Dear colleague,

The constants $C_{33}$ and $C_{13}$ of a wurtzite nitride follow from the three cubic constants of its zincblende phase, if both crystals are built from identical ideal tetrahedra. The other wurtzite constants follow from the same premise once the relative shift of successive atomic layers has been minimised out. Here is the derivation, which you can check line by line.

\section*{Premises and conventions}

The energy is the static lattice energy at zero macroscopic electric field, to second order in the strain. I use four premises.
\begin{enumerate}
\item Each cation sits in a tetrahedron of four anions, and the crystal energy is a sum of one term per cation.
\item Each term depends on the shape of its own tetrahedron alone, with the cation relaxed inside it. The function is the same in both phases.
\item The unstrained tetrahedra are regular and free of stress, so that wurtzite has $c/a=\sqrt{8/3}$ and the same volume per cation as zincblende.
\item The zincblende crystal is stable: $c_{44}>0$, $c_{11}-c_{12}>0$ and $c_{11}+2c_{12}>0$.
\end{enumerate}

Lower-case $c_{ij}$ are the zincblende constants on the cube axes, and capital $C_{ij}$ are the wurtzite constants. The $z$ axis is the hexagonal axis, which corresponds to cubic $[111]$, and $x$ lies along a basal anion--anion edge. In Voigt notation $e_1,e_2,e_3$ are the normal strains, and the shears are engineering shears:
\begin{equation}
e_4=2e_{yz},\qquad e_5=2e_{xz},\qquad e_6=2e_{xy}.
\end{equation}
The energy per unstrained volume is $W=\tfrac12\sum_{ij}C_{ij}e_ie_j$.

\section*{Step 1: the cubic energy without reference to axes}

Let $\mathbf n_p$, $p=0,1,2$, be unit vectors along the cube axes. With
\begin{equation}
\kappa=c_{11}-c_{12}-2c_{44},
\end{equation}
the cubic energy density is
\begin{equation}
W=\tfrac12c_{12}(\operatorname{tr}e)^2+c_{44}\operatorname{tr}(e^2)
+\tfrac12\kappa\sum_p S_p^2,\qquad S_p=\mathbf n_p\cdot e\,\mathbf n_p .
\label{eq:cubic}
\end{equation}
To verify this, put the coordinates along the cube axes. The coefficient of $\tfrac12e_1^2$ is $c_{12}+2c_{44}+\kappa=c_{11}$. The coefficient of $e_1e_2$ is $c_{12}$. Since $\operatorname{tr}(e^2)$ contains $\tfrac12e_4^2$, the coefficient of $\tfrac12e_4^2$ is $c_{44}$. These are the three cubic constants, and the form \eqref{eq:cubic} holds in any rotated frame because it contains scalars alone.

\section*{Step 2: turning to the hexagonal axes}

The three cube axes make equal angles with $[111]$. In the hexagonal frame they are
\begin{equation}
\mathbf n_p=\left(\sqrt{\tfrac23}\cos\varphi_p,\ \sqrt{\tfrac23}\sin\varphi_p,\ \tfrac1{\sqrt3}\right),
\qquad \varphi_p=\varphi_0+\frac{2\pi p}{3}.
\end{equation}
Each has unit length, and two different ones have the scalar product $\tfrac23\cos(2\pi/3)+\tfrac13=0$. The plane perpendicular to a basal edge is a mirror plane of the tetrahedron and contains one cube axis. Hence $\varphi_0=\pm\pi/2$.

Inserting $\mathbf n_p$ and using double angles gives
\begin{equation}
S_p=\tfrac13\left[T+(e_1-e_2)\cos2\varphi_p+e_6\sin2\varphi_p
+\sqrt2\,(e_5\cos\varphi_p+e_4\sin\varphi_p)\right],
\end{equation}
where $T=e_1+e_2+e_3$.

Now square and sum over the three angles. Sums of $\cos\varphi_p$, $\sin\varphi_p$, $\cos2\varphi_p$ and $\sin2\varphi_p$ vanish, and the sum of the square of any one of these functions is $3/2$. Among the mixed products, those that contain $\cos3\varphi_0$ vanish because $\varphi_0=\pm\pi/2$. The remaining ones are
\begin{equation}
\sum_p\cos2\varphi_p\sin\varphi_p=\sum_p\sin2\varphi_p\cos\varphi_p=\tfrac32s,
\qquad s=\sin3\varphi_0=\pm1 .
\end{equation}
Therefore
\begin{equation}
\begin{aligned}
\sum_pS_p^2={}&\tfrac13T^2+\tfrac16\left[(e_1-e_2)^2+e_6^2\right]
+\tfrac13(e_4^2+e_5^2)\\
&+\tfrac{\sqrt2}{3}\,s\left[(e_1-e_2)e_4+e_5e_6\right].
\end{aligned}
\label{eq:sum}
\end{equation}

Put \eqref{eq:sum} into \eqref{eq:cubic} and read off the coefficients. I mark the parts that do not depend on $s$ with a bar:
\begin{equation}
\begin{aligned}
\bar C_{33}&=c_{12}+2c_{44}+\tfrac13\kappa=\tfrac13(c_{11}+2c_{12}+4c_{44}),\\
\bar C_{13}&=c_{12}+\tfrac13\kappa=\tfrac13(c_{11}+2c_{12}-2c_{44}),\\
\bar C_{11}&=c_{12}+2c_{44}+\tfrac12\kappa=\tfrac12(c_{11}+c_{12}+2c_{44}),\\
\bar C_{12}&=c_{12}+\tfrac16\kappa=\tfrac16(c_{11}+5c_{12}-2c_{44}),\\
\bar C_{44}&=c_{44}+\tfrac13\kappa=\tfrac13(c_{11}-c_{12}+c_{44}),\\
\bar C_{66}&=c_{44}+\tfrac16\kappa=\tfrac16(c_{11}-c_{12}+4c_{44}).
\end{aligned}
\label{eq:bar}
\end{equation}
The part that changes sign with $s$ has the elements
\begin{equation}
C_{14}=-C_{24}=C_{56}=s\Delta,\qquad
\Delta=\frac{\kappa}{3\sqrt2}=\frac{c_{11}-c_{12}-2c_{44}}{3\sqrt2}.
\end{equation}

\section*{Step 3: two orientations in wurtzite}

In zincblende all cation-centred tetrahedra are parallel. In wurtzite their apexes all point the same way along $z$, but the screw axis turns the tetrahedra of successive layers by $\pi/3$ about $z$. A tetrahedron has a threefold axis along $z$, so this turn is equivalent to one by $\pi$. It replaces $\varphi_0$ by $\varphi_0+\pi$ and reverses $s$. Call the two kinds A ($s=+1$) and B ($s=-1$). Their stiffness matrices are $\bar C+D$ and $\bar C-D$, where $D$ contains the elements $\pm\Delta$ found above.

Each kind contains half of the cations, and the unstrained volume per cation is the same as in zincblende. If the tetrahedra have strains $e^A$ and $e^B$, the wurtzite energy density is
\begin{equation}
W=\tfrac12\left[W_A(e^A)+W_B(e^B)\right].
\label{eq:half}
\end{equation}
The two strains need not be equal, because the lattice fixes the deformation of the whole cell and leaves the layers inside it free to shift.

\section*{Step 4: which differences of strain are possible}

Let $G$ be the macroscopic displacement gradient, and let $G^A$ and $G^B$ be the gradients that carry the four anions of each tetrahedron to their new places. Three independent edges determine each of them.

The base of every tetrahedron is spanned by basal lattice vectors. These deform with $G$, so $G^A$, $G^B$ and $G$ act alike on every basal vector. The edge from a base anion to the apex is $\mathbf t+\tfrac12c\,\hat{\mathbf z}$ in A, with $\mathbf t$ in the basal plane. In B the corresponding edge is $-\mathbf t+\tfrac12c\,\hat{\mathbf z}$. The two edges add up to the lattice vector $c\,\hat{\mathbf z}$, which also deforms with $G$:
\begin{equation}
G^A\left(\mathbf t+\tfrac12c\,\hat{\mathbf z}\right)
+G^B\left(-\mathbf t+\tfrac12c\,\hat{\mathbf z}\right)=c\,G\hat{\mathbf z}.
\end{equation}
The terms in $\mathbf t$ cancel, and $(G^A+G^B)\hat{\mathbf z}=2G\hat{\mathbf z}$ remains. Taking symmetric parts, we obtain
\begin{equation}
e^A=e+\eta,\qquad e^B=e-\eta,\qquad \eta_1=\eta_2=\eta_6=0 .
\label{eq:kin}
\end{equation}
The free internal variables are $\eta_3,\eta_4,\eta_5$. They describe the shift of one anion layer against its two neighbours. The antisymmetric parts of $G^A$ and $G^B$ do not enter the energy at second order, because the unstrained tetrahedra are free of stress.

\section*{Step 5: minimising over the internal strain}

Insert \eqref{eq:kin} into \eqref{eq:half}. Terms odd in $D$ survive where they are linear in $\eta$, and the others cancel between A and B:
\begin{equation}
W=\tfrac12e^{\mathsf T}\bar Ce+\tfrac12\eta^{\mathsf T}\bar C\eta+\eta^{\mathsf T}De .
\label{eq:total}
\end{equation}
Written out with the three free components, this is
\begin{equation}
W=\tfrac12e^{\mathsf T}\bar Ce+\tfrac12\bar C_{33}\eta_3^2
+\tfrac12\bar C_{44}(\eta_4^2+\eta_5^2)
+\Delta\left[\eta_4(e_1-e_2)+\eta_5e_6\right].
\end{equation}
Cubic stability makes $W_A$ and $W_B$ positive definite. Their mean is then positive definite too, so $\bar C_{33}$ and $\bar C_{44}$ are positive and the stationary point is the minimum:
\begin{equation}
\eta_3=0,\qquad \eta_4=-\frac{\Delta}{\bar C_{44}}(e_1-e_2),\qquad
\eta_5=-\frac{\Delta}{\bar C_{44}}e_6 .
\end{equation}
Putting these values back gives
\begin{equation}
W=\tfrac12e^{\mathsf T}\bar Ce-\tfrac12\delta\left[(e_1-e_2)^2+e_6^2\right],
\qquad
\delta=\frac{\Delta^2}{\bar C_{44}}=\frac{(c_{11}-c_{12}-2c_{44})^2}{6(c_{11}-c_{12}+c_{44})}.
\label{eq:relaxed}
\end{equation}

\section*{Result}

The correction in \eqref{eq:relaxed} does not contain $e_3$. Hence $C_{33}$ and $C_{13}$ keep their barred values:
\begin{equation}
C_{33}=\frac{c_{11}+2c_{12}+4c_{44}}{3},\qquad
C_{13}=\frac{c_{11}+2c_{12}-2c_{44}}{3}.
\label{eq:main}
\end{equation}
The remaining constants are
\begin{equation}
C_{11}=\bar C_{11}-\delta,\quad C_{12}=\bar C_{12}+\delta,\quad
C_{66}=\bar C_{66}-\delta,\quad C_{44}=\bar C_{44}.
\label{eq:rest}
\end{equation}
They satisfy $C_{66}=\tfrac12(C_{11}-C_{12})$, as hexagonal symmetry demands.

Two combinations follow from \eqref{eq:main}:
\begin{equation}
C_{33}+2C_{13}=c_{11}+2c_{12},\qquad C_{33}-C_{13}=2c_{44}.
\end{equation}
The first is three times the cubic bulk modulus. From \eqref{eq:bar} and \eqref{eq:rest} one also finds $C_{11}+C_{12}+C_{13}=c_{11}+2c_{12}$. An equal strain along all three axes therefore produces an equal stress along all three, and the two phases have the same bulk modulus within these premises.

\section*{What happens to $C_{44}$ if the layers are not tied together}

The shear constant $C_{44}$ depends on the condition that neighbouring tetrahedra share their basal strain. Suppose you drop that condition, keep the mean strain equal to $e$, and let all six components of $\eta$ relax. The coupling in \eqref{eq:total} then gains the terms $\Delta[(\eta_1-\eta_2)e_4+\eta_6e_5]$.

Write $\eta_1=m+q$ and $\eta_2=m-q$. The variables $m$ and $\eta_3$ do not couple to $e$ or to $q$, so they vanish at the minimum. The terms in $q$ are
\begin{equation}
(\bar C_{11}-\bar C_{12})q^2+2\Delta q\,e_4=2\bar C_{66}q^2+2\Delta q\,e_4 ,
\end{equation}
with the minimum $-\Delta^2e_4^2/(2\bar C_{66})$. The terms $\tfrac12\bar C_{66}\eta_6^2+\Delta\eta_6e_5$ give $-\Delta^2e_5^2/(2\bar C_{66})$ in the same way. This enlarged minimisation therefore yields
\begin{equation}
C_{44}^{\text{free}}=\bar C_{44}-\frac{\Delta^2}{\bar C_{66}} .
\label{eq:free}
\end{equation}
With free relaxation all four constants $C_{11}$, $C_{12}$, $C_{44}$ and $C_{66}$ carry an internal-strain correction. Since a minimum over more variables cannot lie higher, \eqref{eq:free} is a lower bound on the $C_{44}$ of the connected crystal. The constants $C_{33}$ and $C_{13}$ are the same in both treatments, because $e_3$ does not couple to $\eta$ in either of them.

\section*{Numerical illustration: a model of GaN}

Take a model cubic nitride that stands for GaN, with the assumed constants $c_{11}=290$~GPa, $c_{12}=160$~GPa and $c_{44}=155$~GPa. Equation \eqref{eq:main} gives
\begin{equation}
C_{33}=410\ \text{GPa},\qquad C_{13}=100\ \text{GPa}.
\end{equation}
Their combination $C_{33}+2C_{13}$ is 610~GPa, equal to $c_{11}+2c_{12}$. For the other constants $\Delta=-42.4$~GPa and $\delta=18.9$~GPa, which leads to the following values in GPa.

\begin{center}
\begin{tabular}{lcc}
constant & equal strain in A and B & layers relaxed \\
\hline
$C_{11}$ & 380 & 361 \\
$C_{12}$ & 130 & 149 \\
$C_{66}$ & 125 & 106 \\
$C_{44}$ & 95 & 95 \\
\end{tabular}
\end{center}

The lower bound \eqref{eq:free} is $C_{44}^{\text{free}}=80.6$~GPa.

All four curves in the figure meet at $c_{44}=\tfrac12(c_{11}-c_{12})=65$~GPa, where $\Delta=0$, and on either side of this point $C_{66}$ falls below $\bar C_{66}$ and the bound $C_{44}^{\text{free}}$ falls below $C_{44}$. The curves show these shear constants against the cubic $c_{44}$, with $c_{11}=290$~GPa and $c_{12}=160$~GPa held fixed.

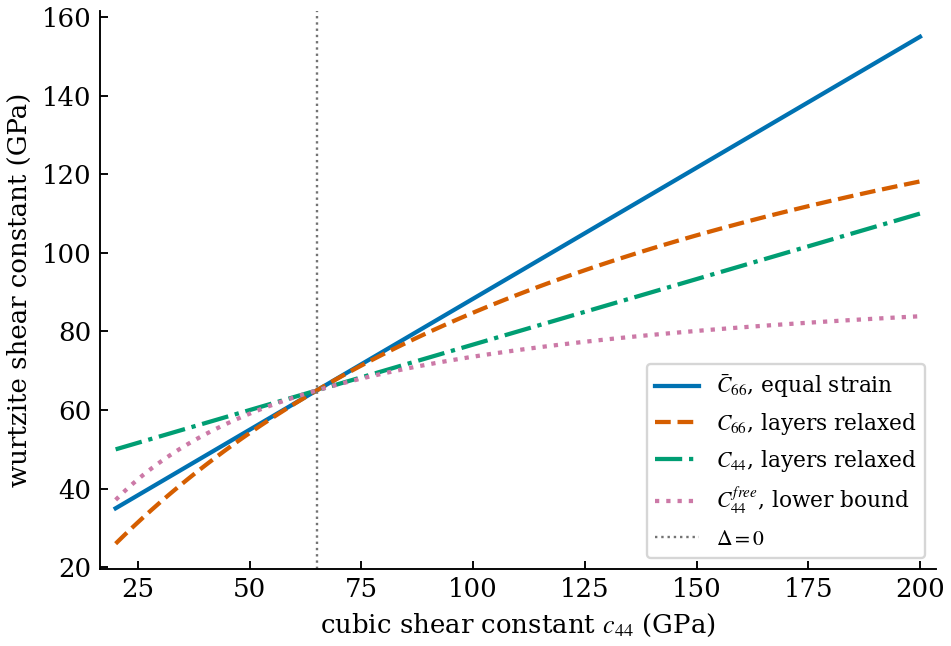

For a $c$-plane film with equal basal strains $e_1=e_2$ and a free top face, $\sigma_3=2C_{13}e_1+C_{33}e_3=0$. The model film then has
\begin{equation}
\frac{e_3}{e_1}=-\frac{2C_{13}}{C_{33}}=-0.488.
\end{equation}

The model's $C_{33}$ lies 3.0 per cent above the compiled value of 398~GPa for wurtzite GaN (Oses 2018). As the cubic constants were assumed, this difference combines the error of those inputs with that of the tetrahedron premises, and it cannot separate the two.